\section{Hamilton's cone of internal conical refraction}

\subsection{Premises and conventions}

The crystal is homogeneous, linear, lossless and non-magnetic, without optical activity or spatial dispersion. Its permittivity tensor is assumed to be real and symmetric. In the principal axes $x,y,z$ it reads $D_i=\varepsilon_0 n_i^2E_i$, and the axes are labelled so that $0<n_x<n_y<n_z$. The inverse relation is
\begin{equation}
\mathbf E=\frac{1}{\varepsilon_0}\,\eta\,\mathbf D,\qquad
\eta=\mathrm{diag}\left(\frac1{n_x^2},\frac1{n_y^2},\frac1{n_z^2}\right).
\label{eq:eta}
\end{equation}
Fields vary as $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$ with $\mathbf k=(n\omega/c)\,\mathbf s$, where the unit vector $\mathbf s$ is the wave normal and $n>0$ is the refractive index of the wave. A ray has the direction of the time-averaged Poynting vector. All angles in formulas are in radians.

\subsection{Waves with a given normal}

Without free charges and currents, Maxwell's equations give
\begin{equation}
\mathbf k\times\mathbf E=\omega\mu_0\mathbf H,\qquad
\mathbf k\times\mathbf H=-\omega\mathbf D .
\label{eq:maxwell}
\end{equation}
The second equation implies $\mathbf s\cdot\mathbf D=0$. Inserting the first into the second gives $\mathbf k\times(\mathbf k\times\mathbf E)=-\omega^2\mu_0\mathbf D$. Expanding the double product and using $\varepsilon_0\mu_0c^2=1$ yields
\begin{equation}
\mathbf D=\varepsilon_0n^2\left[\mathbf E-\mathbf s(\mathbf s\cdot\mathbf E)\right].
\label{eq:wave}
\end{equation}
Let $\mathbf e_1,\mathbf e_2$ be orthonormal vectors perpendicular to $\mathbf s$. Projecting Eq.~\eqref{eq:wave} on them removes the term along $\mathbf s$, and Eq.~\eqref{eq:eta} then gives
\begin{equation}
\mathbf e_a\cdot\eta\,\mathbf D=\frac1{n^2}\,\mathbf e_a\cdot\mathbf D,
\qquad a=1,2.
\label{eq:eigen}
\end{equation}
The allowed directions of $\mathbf D$ are therefore the eigenvectors of the real symmetric $2\times2$ matrix $\mathbf e_a\cdot\eta\,\mathbf e_b$, with eigenvalues $1/n^2$.

\subsection{The optic axis}

An optic axis is a wave normal for which the two eigenvalues coincide. Consider a normal in the $xz$ plane at an angle $\beta$ from $z$, with $0<\beta<\pi/2$, and the right-handed orthonormal triad
\begin{equation}
\mathbf p=(\cos\beta,0,-\sin\beta),\quad
\mathbf y=(0,1,0),\quad
\mathbf s_0=(\sin\beta,0,\cos\beta).
\label{eq:triad}
\end{equation}
Since $\mathbf p\cdot\eta\,\mathbf y=0$, the transverse matrix is diagonal in $\mathbf p,\mathbf y$. Its entry for $\mathbf y$ is $1/n_y^2$. The entry for $\mathbf p$ has the same value if
\begin{equation}
\frac{\cos^2\beta}{n_x^2}+\frac{\sin^2\beta}{n_z^2}=\frac1{n_y^2}.
\label{eq:degenerate}
\end{equation}
Writing the right-hand side as $(\cos^2\beta+\sin^2\beta)/n_y^2$ and collecting terms gives
\begin{equation}
\tan^2\beta=\frac{n_x^{-2}-n_y^{-2}}{n_y^{-2}-n_z^{-2}}
=\frac{n_z^2\,(n_y^2-n_x^2)}{n_x^2\,(n_z^2-n_y^2)} .
\label{eq:beta}
\end{equation}
The right-hand side is positive because $n_x<n_y<n_z$, so the required $\beta$ exists. From here on $\beta$ has this value. The reflection $x\to-x$ leaves $\eta$ unchanged and maps this axis onto a second one, to which the same derivation applies.

Along $\mathbf s_0$ the transverse matrix is $1/n_y^2$ times the unit matrix. Every transverse direction of $\mathbf D$ is thus allowed, with the common index $n=n_y$. The matrix element that couples transverse $\mathbf D$ to longitudinal $\mathbf E$ is
\begin{equation}
\kappa=\mathbf s_0\cdot\eta\,\mathbf p
=\sin\beta\cos\beta\left(\frac1{n_x^2}-\frac1{n_z^2}\right),
\qquad \mathbf s_0\cdot\eta\,\mathbf y=0 .
\label{eq:kappa}
\end{equation}
Equation~\eqref{eq:beta} implies
\begin{equation}
\sin^2\beta=\frac{n_x^{-2}-n_y^{-2}}{n_x^{-2}-n_z^{-2}},\qquad
\cos^2\beta=\frac{n_y^{-2}-n_z^{-2}}{n_x^{-2}-n_z^{-2}} .
\end{equation}
Both functions are positive, and hence
\begin{equation}
\kappa=\sqrt{\left(n_x^{-2}-n_y^{-2}\right)\left(n_y^{-2}-n_z^{-2}\right)} .
\end{equation}
With the abbreviation $\tau=n_y^2\kappa$ this becomes
\begin{equation}
\tau=\frac{\sqrt{(n_y^2-n_x^2)(n_z^2-n_y^2)}}{n_xn_z}.
\label{eq:tau}
\end{equation}

\subsection{The rays form a cone}

Take a linearly polarised wave with normal $\mathbf s_0$ and $\mathbf D=D\,\mathbf d$, where
\begin{equation}
\mathbf d=\mathbf p\cos\psi+\mathbf y\sin\psi .
\end{equation}
The transverse part of $\eta\,\mathbf d$ is $\mathbf d/n_y^2$, and by Eq.~\eqref{eq:kappa} its longitudinal part is $\kappa\cos\psi\,\mathbf s_0$. Therefore
\begin{equation}
\mathbf E=\frac{D}{\varepsilon_0n_y^2}
\left(\mathbf d+\tau\cos\psi\,\mathbf s_0\right).
\label{eq:field}
\end{equation}
Equation~\eqref{eq:maxwell} gives $\mathbf H=(n_y/\mu_0c)\,\mathbf s_0\times\mathbf E$. With $\mathbf E$ replaced by the real vector in the brackets of Eq.~\eqref{eq:field}, the Poynting vector is parallel to
\begin{align}
\mathbf E\times(\mathbf s_0\times\mathbf E)
&=\mathbf s_0\,E^2-\mathbf E\,(\mathbf s_0\cdot\mathbf E)\nonumber\\
&=\mathbf s_0(1+\tau^2\cos^2\psi)
-\tau\cos\psi\,(\mathbf d+\tau\cos\psi\,\mathbf s_0)\nonumber\\
&=\mathbf s_0-\tau\cos\psi\,\mathbf d .
\label{eq:ray}
\end{align}
Let $X,Y,Z$ be coordinates along $\mathbf p,\mathbf y,\mathbf s_0$, with the origin at the point where the ray starts. At depth $Z$ the ray passes through
\begin{equation}
X=-\frac{\tau Z}{2}(1+\cos2\psi),\qquad
Y=-\frac{\tau Z}{2}\sin2\psi .
\label{eq:circle}
\end{equation}
Eliminating $\psi$ gives
\begin{equation}
\left(X+\frac{\tau Z}{2}\right)^2+Y^2=\left(\frac{\tau Z}{2}\right)^2 .
\label{eq:cone}
\end{equation}
The ray directions thus form a cone whose section perpendicular to the optic axis is a circle of diameter $\tau Z$. The circle passes through $X=Y=0$, so the optic axis is itself a generator, reached for $\psi=\pi/2$. The cone is skew, because the line from its apex to the centre of the circle, at $X=-\tau Z/2$, $Y=0$, is not perpendicular to the plane of the circle.

By Eq.~\eqref{eq:ray} a ray makes an angle with $\mathbf s_0$ whose tangent is $\tau|\cos\psi|$. The largest such angle, $\chi$, occurs for $\psi=0$ and lies in the $xz$ plane. It is the full aperture of the cone in that plane:
\begin{equation}
\tan\chi=\tau=
\frac{\sqrt{(n_y^2-n_x^2)(n_z^2-n_y^2)}}{n_xn_z}.
\label{eq:chi}
\end{equation}

\subsection{How a narrow pencil fills the cone}

A single linearly polarised plane wave along $\mathbf s_0$ has one ray direction. The whole cone is obtained from a pencil of wave normals surrounding $\mathbf s_0$. Let
\begin{equation}
\mathbf s=\mathbf s_0+\delta(\mathbf p\cos\phi+\mathbf y\sin\phi),
\qquad 0<\delta\ll1 .
\end{equation}
To first order in $\delta$, this is a unit vector, and an orthonormal transverse basis is
\begin{equation}
\mathbf e_1=\mathbf p-\delta\cos\phi\,\mathbf s_0,\qquad
\mathbf e_2=\mathbf y-\delta\sin\phi\,\mathbf s_0 .
\end{equation}
Using Eq.~\eqref{eq:kappa}, the matrix of Eq.~\eqref{eq:eigen} becomes, to the same order,
\begin{equation}
\left(\frac1{n_y^2}-\delta\kappa\cos\phi\right)
\begin{pmatrix}1&0\\0&1\end{pmatrix}
-\delta\kappa
\begin{pmatrix}\cos\phi&\sin\phi\\ \sin\phi&-\cos\phi\end{pmatrix}.
\label{eq:split}
\end{equation}
The last matrix has eigenvalue $+1$ for the vector $(\cos\frac\phi2,\sin\frac\phi2)$ and $-1$ for the perpendicular vector. The two waves therefore have
\begin{equation}
\psi_\pm=\frac{\phi}{2}+\frac{\pi}{4}(1\mp1),\qquad
\frac1{n_\pm^2}=\frac1{n_y^2}-\delta\kappa(\cos\phi\pm1).
\label{eq:half}
\end{equation}
The Poynting vector depends continuously on $\mathbf s$, $n$ and $\mathbf D$. As $\delta\to0$ the rays of these waves tend to the generators of Eq.~\eqref{eq:ray} with $\psi=\psi_\pm$. When $\phi$ runs from $0$ to $2\pi$, each of $\psi_+$ and $\psi_-$ covers an interval of length $\pi$, and each wave runs once through all generators.

Circularly polarised incident light excites all of them. Its transverse polarisation vector $(\mathbf p+i\mathbf y)/\sqrt2$ has the squared projection $1/2$ on every real unit vector $\mathbf d$.

\subsection{The exit ring and its polarisation}

The crystal is now a slab of thickness $l$ with both faces perpendicular to $\mathbf s_0$, surrounded by a lossless, non-magnetic, isotropic medium of index $n_0$. The pencil enters at one point. Geometrical optics is used: the wavelength tends to zero first, then the entrance spot and the divergence $\delta$. By Eq.~\eqref{eq:cone} the rays meet the exit face on a circle of radius
\begin{equation}
R_0=\frac{\tau l}{2},
\label{eq:ring}
\end{equation}
whose centre is displaced by $R_0$ from the optic axis through the entrance point, towards $-\mathbf p$.

The tangential component of $\mathbf k$ is continuous at the face and tends to zero with $\delta$. Outside, all wave normals thus tend to $\mathbf s_0$, and in an isotropic medium the rays follow them. The emerging light forms a hollow cylinder of radius $R_0$.

For the polarisation, let $\mathbf E_i$, $\mathbf E_r$ and $\mathbf E_t$ be the tangential electric fields of the incident, reflected and transmitted waves. Both waves in the crystal have index $n_y$ for every transverse polarisation. Continuity of the tangential $\mathbf E$ and $\mathbf H$ requires
\begin{equation}
\mathbf E_i+\mathbf E_r=\mathbf E_t,\qquad
n_y(\mathbf E_i-\mathbf E_r)=n_0\mathbf E_t,
\end{equation}
and hence
\begin{equation}
\mathbf E_t=\frac{2n_y}{n_y+n_0}\,\mathbf E_i .
\end{equation}
The factor does not depend on $\psi$. By Eq.~\eqref{eq:field}, $\mathbf E_i$ is parallel to $\mathbf d$, so the emerging light is linearly polarised at the angle $\psi$. Measured from the centre of the ring, the corresponding point has by Eq.~\eqref{eq:circle} the azimuth
\begin{equation}
\Theta=2\psi+\pi .
\label{eq:azimuth}
\end{equation}
One full circuit, $\Delta\Theta=2\pi$, turns the polarisation by $\Delta\psi=\pi$. This restores the line along which the field oscillates. Diametrically opposite points, with $\Delta\Theta=\pi$, have perpendicular polarisations.

\subsection{Small index differences}

Factorising the differences of squares in Eq.~\eqref{eq:tau} gives
\begin{equation}
\frac{\tau}{2}=A\,
\frac{n_y\sqrt{(n_x+n_y)(n_y+n_z)}}{2n_xn_z},\qquad
A=\frac{\sqrt{(n_y-n_x)(n_z-n_y)}}{n_y}.
\label{eq:A}
\end{equation}
The factor multiplying $A$ tends to 1 as $n_x$ and $n_z$ tend to $n_y$. In the same limit $\tau\to0$ and $\tan\chi/\chi\to1$. To leading order in the index differences, the semi-angle is therefore $\chi/2\simeq A$ and the ring radius is $R_0\simeq Al$.

\subsection{Numerical illustration}

The setting is KTiOPO$_4$ at a vacuum wavelength of 532~nm, represented by a model biaxial crystal with the assumed principal indices $n_x=1.78$, $n_y=1.79$ and $n_z=1.89$ at this wavelength. The slab is $l=10$~mm thick and cut perpendicular to an optic axis.

Equation~\eqref{eq:beta} places the optic axis of the model at $\beta=18.3^\circ$ from $z$. Equation~\eqref{eq:chi} gives
\begin{equation}
\tan\chi=0.0341,\qquad \chi=1.95^\circ ,
\end{equation}
and Eq.~\eqref{eq:ring} gives the ring radius
\begin{equation}
R_0=0.170\ \mathrm{mm}.
\end{equation}
The leading-order formula yields $A=0.0177$ and $Al=0.177$~mm, which exceeds $R_0$ by 3.7 per cent. The point of the ring farthest from the optic axis through the entrance point lies $2R_0=0.341$~mm from it and is polarised along $\mathbf p$. The point on that axis is polarised along $\mathbf y$.

The ring radius falls to zero as $n_y$ approaches either of the other two principal indices. The figure shows $R_0$ and its leading-order value $Al$ against $n_y$, with $n_x=1.78$, $n_z=1.89$ and $l=10$~mm held fixed. The leading-order value lies above $R_0$ for $n_y$ near $n_x$, as in the model crystal, and below it for $n_y$ near $n_z$.

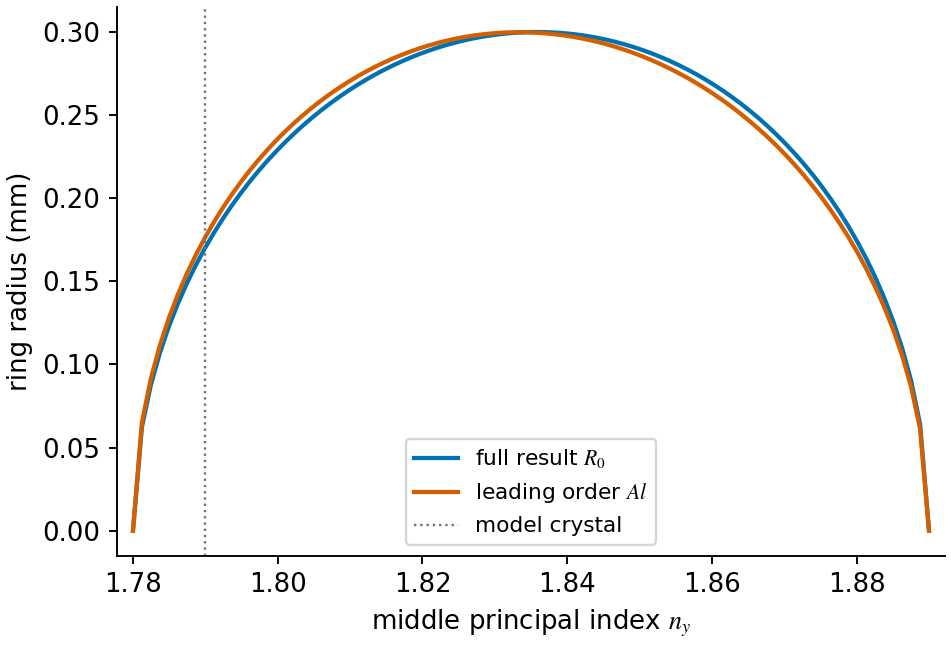

